Dear colleague,

A surface that binds its molecules with a flat spread of energies outgasses at a rate that falls as the inverse of time, as long as the time lies between the shortest and the longest residence time and far from both. The eight problems below derive this law and its limits, and the last one applies it to water on silica glass at room temperature.

The conventions are these. A molecule bound with desorption energy $E>0$ stays on the surface for the mean residence time
\begin{equation}
\tau(E)=\tau_0\,e^{E/kT},
\label{tau}
\end{equation}
where $k$ is Boltzmann's constant, $T$ is the constant surface temperature and $\tau_0$ is the same for all sites. At $t=0$ the surface holds $g$ molecules per area and per unit energy, with $g$ constant for $E_1<E<E_2$ and zero outside. The edges have the residence times $\tau_1=\tau(E_1)$ and $\tau_2=\tau(E_2)$, so $\tau_1<\tau_2$. Pumping begins at $t=0$. Molecules leave independently of each other, do not move between sites of different energy, and do not return once they have left. The outgassing rate $q(t)$ counts molecules per area and time.

\subsection*{Problem 1: one class of sites}

Take the molecules with energies between $E$ and $E+dE$. Find how many remain at time $t$ and how fast they leave. Which residence time gives the largest emission per unit energy at a fixed $t$?

\textbf{Solution.} Let $\nu(E,t)$ be the number of molecules per area and unit energy that remain. During $dt$ a fraction $dt/\tau$ of them leaves, and none comes back, so
\begin{equation}
\frac{\partial \nu}{\partial t}=-\frac{\nu}{\tau},\qquad \nu(E,0)=g .
\end{equation}
The solution is $\nu=g\,e^{-t/\tau}$. The emission per area, time and unit energy is therefore
\begin{equation}
r(E,t)=\frac{\nu}{\tau}=\frac{g}{\tau}\,e^{-t/\tau}.
\label{r}
\end{equation}
At fixed $t$ its derivative with respect to the residence time is
\begin{equation}
\frac{\partial r}{\partial\tau}=\frac{g\,(t-\tau)}{\tau^3}\,e^{-t/\tau}.
\end{equation}
It is positive for $\tau<t$ and negative for $\tau>t$. The strongest emission thus comes from $\tau=t$, provided that $\tau_1<t<\tau_2$, and its height is $g/(e\,t)$, with $e$ the base of natural logarithms. Sites with shorter residence times have lost more of their molecules, and sites with longer ones release theirs more slowly. The height of the peak already carries the factor $1/t$.

\subsection*{Problem 2: from energies to residence times}

Express the flat energy distribution as a distribution over $\tau$, and find the initial number $N_0$ of molecules per area.

\textbf{Solution.} Equation (\ref{tau}) gives $E=kT\ln(\tau/\tau_0)$, and hence
\begin{equation}
dE=kT\,\frac{d\tau}{\tau}.
\label{measure}
\end{equation}
The number of molecules per area with residence times between $\tau$ and $\tau+d\tau$ is $g\,kT\,d\tau/\tau$. Equal ratios of residence time therefore hold equal numbers of molecules. The total is
\begin{equation}
N_0=g\,(E_2-E_1)=g\,kT\,\ln\frac{\tau_2}{\tau_1}.
\label{N0}
\end{equation}
The product $g\,kT$ is a number per area. It is the content of an energy interval of width $kT$, and it will set the scale of the outgassing rate and of the remaining content.

\subsection*{Problem 3: the sum over all sites}

Add the emission of all classes and find $q(t)$ for every $t>0$. What is the rate at the start?

\textbf{Solution.} Integrate equation (\ref{r}) over energy and insert equation (\ref{measure}):
\begin{equation}
q(t)=\int_{E_1}^{E_2}\frac{g}{\tau}\,e^{-t/\tau}\,dE
=g\,kT\int_{\tau_1}^{\tau_2}\frac{e^{-t/\tau}}{\tau^2}\,d\tau .
\end{equation}
Now let $u=1/\tau$ be the desorption rate of a molecule. Then $du=-d\tau/\tau^2$, and the limits change places:
\begin{equation}
q(t)=g\,kT\int_{1/\tau_2}^{1/\tau_1}e^{-tu}\,du .
\end{equation}
The integral is elementary and yields
\begin{equation}
q(t)=\frac{g\,kT}{t}\left[e^{-t/\tau_2}-e^{-t/\tau_1}\right].
\label{q}
\end{equation}
For $t\to0$ the bracket tends to $t\,(1/\tau_1-1/\tau_2)$, so the rate starts from the finite value
\begin{equation}
q(0)=g\,kT\left(\frac1{\tau_1}-\frac1{\tau_2}\right).
\end{equation}
The lower edge of the distribution keeps the initial rate finite.

\subsection*{Problem 4: the inverse-time window}

Show that $q\simeq g\,kT/t$ for $\tau_1\ll t\ll\tau_2$, and bound the relative error. What can you learn from a rate measured in this window?

\textbf{Solution.} Write the bracket of equation (\ref{q}) as
\begin{equation}
F(t)=\frac{t\,q(t)}{g\,kT}=e^{-t/\tau_2}-e^{-t/\tau_1}.
\end{equation}
Its distance from one is a sum of two positive terms,
\begin{equation}
1-F=\left(1-e^{-t/\tau_2}\right)+e^{-t/\tau_1}.
\end{equation}
Since $1-e^{-x}<x$ for $x>0$, it follows that
\begin{equation}
0<1-F<\frac{t}{\tau_2}+e^{-t/\tau_1}.
\label{bound}
\end{equation}
Both terms on the right vanish when $t/\tau_2\to0$ and $t/\tau_1\to\infty$. In this limit
\begin{equation}
q(t)=\frac{g\,kT}{t}.
\label{law}
\end{equation}
The true rate lies below this law at every $t>0$. The upper edge of the distribution enters the bound through a ratio of times, and the lower edge through an exponential.

Neither $\tau_0$ nor the edges appear in equation (\ref{law}). If you measure $q$ at a time $t$ inside the window, the product $t\,q/kT$ gives you $g$, the number of molecules per area and unit energy. The rate in the window gives neither $\tau_0$ nor $E_1$ nor $E_2$.

\subsection*{Problem 5: the slope on a log-log plot}

Define the local exponent $m=-d\ln q/d\ln t$, so that a law $q\propto t^{-m}$ has slope $-m$ on a log-log plot. Find $m(t)$ from equation (\ref{q}). At what time is it equal to one?

\textbf{Solution.} From $q=g\,kT\,F/t$ we have $m=1-(t/F)\,dF/dt$. Take $e^{-t/\tau_2}$ out of $F$ and define
\begin{equation}
b=t\left(\frac1{\tau_1}-\frac1{\tau_2}\right),\qquad F=e^{-t/\tau_2}\left(1-e^{-b}\right).
\end{equation}
Because $b$ is proportional to $t$, the logarithmic derivative is
\begin{equation}
\frac{t}{F}\frac{dF}{dt}=-\frac{t}{\tau_2}+\frac{b\,e^{-b}}{1-e^{-b}},
\end{equation}
and therefore
\begin{equation}
m(t)=1+\frac{t}{\tau_2}-\frac{b\,e^{-b}}{1-e^{-b}}.
\label{m}
\end{equation}
For $t\to0$ the last fraction tends to one and $m\to0$, in line with the finite initial rate. In the window the second and third terms are small, and $m$ is close to one. For $t\gg\tau_2$ the exponent grows as $1+t/\tau_2$, because the most strongly bound molecules are then running out.

The exponent equals one where $dF/dt=0$, that is, where $e^{-t/\tau_2}/\tau_2=e^{-t/\tau_1}/\tau_1$. This happens at
\begin{equation}
t_*=\frac{\tau_1\tau_2}{\tau_2-\tau_1}\,\ln\frac{\tau_2}{\tau_1}.
\label{tstar}
\end{equation}
The derivative of $F$ changes there from positive to negative, so $F$ has its maximum at $t_*$ and the rate comes closest, in relative terms, to $g\,kT/t$. A measured exponent above one tells you, within this model, that $t>t_*$.

\subsection*{Problem 6: the water that stays behind}

Find the number $N(t)$ of molecules per area that remain at time $t$. How many leave between two times inside the window?

\textbf{Solution.} Sum $\nu=g\,e^{-t/\tau}$ over all energies and substitute $s=t/\tau$, for which $d\tau/\tau=-ds/s$:
\begin{equation}
N(t)=g\,kT\int_{t/\tau_2}^{t/\tau_1}\frac{e^{-s}}{s}\,ds .
\end{equation}
With the exponential integral $\mathcal{E}(x)=\int_x^\infty e^{-s}\,ds/s$ this becomes
\begin{equation}
N(t)=g\,kT\left[\mathcal{E}\!\left(\frac{t}{\tau_2}\right)-\mathcal{E}\!\left(\frac{t}{\tau_1}\right)\right].
\label{N}
\end{equation}
Since $d\mathcal{E}(t/\tau_2)/dt=-e^{-t/\tau_2}/t$, and likewise for $\tau_1$, the loss $-dN/dt$ reproduces equation (\ref{q}).

The exponential integral obeys the identity
\begin{equation}
\mathcal{E}(x)=-\gamma-\ln x+\int_0^x\frac{1-e^{-s}}{s}\,ds,
\end{equation}
where $\gamma$ is Euler's constant. The last integrand lies between zero and one, so the last term lies between zero and $x$. For $t\to0$ the constants cancel in equation (\ref{N}), and $N$ tends to $g\,kT\ln(\tau_2/\tau_1)$, which is the $N_0$ of equation (\ref{N0}). As $N$ tends to zero for $t\to\infty$, the rate integrated over all times returns the whole initial content.

In the window $\mathcal{E}(t/\tau_1)$ tends to zero, and
\begin{equation}
N(t)\simeq g\,kT\left[\ln\frac{\tau_2}{t}-\gamma\right].
\end{equation}
Between $t_a$ and $t_b$, both inside the window, the surface loses $g\,kT\ln(t_b/t_a)$ molecules per area. Each tenfold increase of the pumping time removes the same amount, $g\,kT\ln 10$.

\subsection*{Problem 7: which molecules you are pumping}

At time $t$ inside the window, find the energy band that delivers the central four fifths of the rate $g\,kT/t$, with one tenth below the band and one tenth above it.

\textbf{Solution.} By Problem 1 the emission per unit energy peaks at $\tau=t$, hence at the energy
\begin{equation}
E_*(t)=kT\ln\frac{t}{\tau_0}.
\label{Estar}
\end{equation}
Measure energies from this peak by $y=(E-E_*)/kT$, which gives $t/\tau=e^{-y}$. The emission from $dE=kT\,dy$ is then
\begin{equation}
r\,dE=\frac{g\,kT}{t}\;e^{-y}\exp\!\left(-e^{-y}\right)dy .
\end{equation}
The factor after $g\,kT/t$ is the derivative of $\exp(-e^{-y})$, which rises from zero to one as $y$ runs from $-\infty$ to $\infty$. The share of the rate from below $y$ is therefore $\exp(-e^{-y})$ when the edges are far away. Setting it to $1/10$ and $9/10$ gives the band limits
\begin{equation}
y_-=-\ln(\ln 10),\qquad y_+=-\ln\!\left(\ln\tfrac{10}{9}\right).
\label{band}
\end{equation}
The band is 3.08 $kT$ wide at every time. Its shape is fixed, while its position rises by $kT\ln10$ for each tenfold increase of $t$. By equation (\ref{Estar}) the band advances through the flat distribution at the speed $dE_*/dt=kT/t$, and $g$ times this speed is the rate $g\,kT/t$.

\subsection*{Problem 8: water on a silica glass plate}

A flat photomask blank of silica glass carries water at 295 K. Its two faces have a total area of 450 $\mathrm{cm^2}$. A cold wall surrounds the plate and captures every molecule on first contact, and the vapour is so thin that molecules cross the gap without collisions. Model the water by a flat distribution with the assumed edges $E_1=$ 0.7 eV and $E_2=$ 1.1 eV, an assumed $\tau_0$ of 10⁻¹³ s and an assumed initial content $N_0$ of 10¹⁵ molecules per $\mathrm{cm^2}$. Find the outgassing rate over time, the water left on the plate, and the time at which the rate has fallen to 2 × 10⁹ molecules per $\mathrm{cm^2}$ and second.

\textbf{Solution.} A molecule that leaves a flat face in a straight line cannot meet the plate again, and the cold wall keeps it. The premise of no return is thus met by the geometry. The numbers below belong to the model and rest on its assumed parameters.

\textit{The window.} The thermal energy $kT$ is 25.4 meV. Equation (\ref{tau}) gives $\tau_1=$ 0.0909 s and $\tau_2=$ 6.20 × 10⁵ s. Equation (\ref{N0}) gives $g=$ 2.50 × 10¹⁵ molecules per $\mathrm{cm^2}$ and eV, and the scale $g\,kT$ is 6.36 × 10¹³ molecules per $\mathrm{cm^2}$. After one hour, $t/\tau_2$ is 0.00581, and the rate lies 0.58 percent below $g\,kT/t$.

\textit{The rate.} Equations (\ref{q}), (\ref{law}), (\ref{m}) and (\ref{N}) give the following table, with rates in molecules per $\mathrm{cm^2}$ and second.

\begin{center}
\begin{tabular}{lllll}
$t$ in s & $q$ & $g\,kT/t$ & $m$ & $N/N_0$ \\
\hline
360 & 1.76 × 10¹¹ & 1.77 × 10¹¹ & 1.001 & 0.437 \\
3600 & 1.76 × 10¹⁰ & 1.77 × 10¹⁰ & 1.006 & 0.291 \\
36000 & 1.67 × 10⁹ & 1.77 × 10⁹ & 1.058 & 0.148 \\
360000 & 9.88 × 10⁷ & 1.77 × 10⁸ & 1.581 & 0.0300 \\
\end{tabular}
\end{center}

The first two rows follow the inverse-time law closely. In the last row $t$ approaches $\tau_2$, the exponent has risen above one, and the rate falls clearly below $g\,kT/t$.

The outgassing rate $q$ of equation (\ref{q}) is plotted against the pumping time on logarithmic axes, together with the law $g\,kT/t$, for 295 K, edges at 0.7 eV and 1.1 eV, $\tau_0=$ 10⁻¹³ s and $N_0=$ 10¹⁵ molecules per $\mathrm{cm^2}$. Well between $\tau_1$ and $\tau_2$ the two curves run together over several decades of time. At times short compared with $\tau_1$ the full rate levels off at its finite initial value, and beyond $\tau_2$ it drops steeply away from the law.

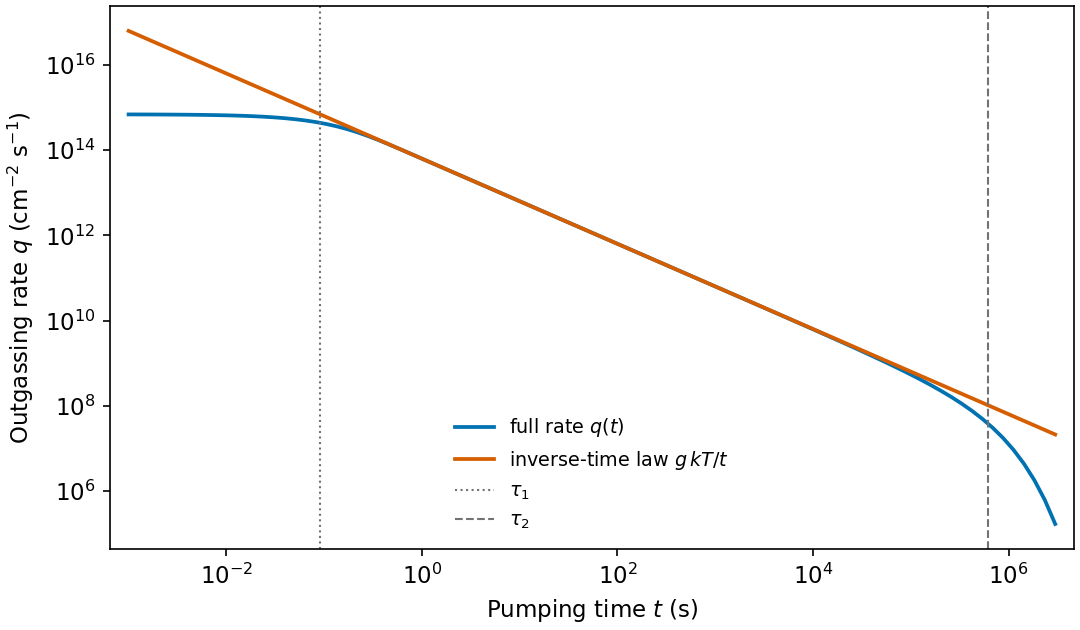

\textit{The active sites.} After one hour equation (\ref{Estar}) puts the emission peak at 0.969 eV. By equation (\ref{band}) the band from 0.948 eV to 1.03 eV delivers four fifths of $g\,kT/t$. It lies inside the assumed distribution.

\textit{The water collected.} Between the second and the third row of the table, the cold wall receives 6.44 × 10¹⁶ molecules from the whole plate by equation (\ref{N}). The window estimate $A\,g\,kT\ln10$, with $A$ the area of the plate, gives 6.59 × 10¹⁶.

\textit{The waiting time.} Let $q_x$ be the required rate. The simple law gives the estimate $g\,kT/q_x$, which is 3.18 × 10⁴ s. To include the upper edge, drop $e^{-t/\tau_1}$ from equation (\ref{q}) and rearrange:
\begin{equation}
\frac{t}{\tau_2}\,e^{t/\tau_2}=\frac{g\,kT}{q_x\,\tau_2}.
\end{equation}
The Lambert function $W$ is defined by $W(z)\,e^{W(z)}=z$, so
\begin{equation}
t=\tau_2\,W\!\left(\frac{g\,kT}{q_x\,\tau_2}\right).
\end{equation}
This gives 3.03 × 10⁴ s, or 8.41 hours. The wait is shorter than the simple estimate because the true rate lies below $g\,kT/t$. If you halve $q_x$ while the time stays inside the window, the wait doubles.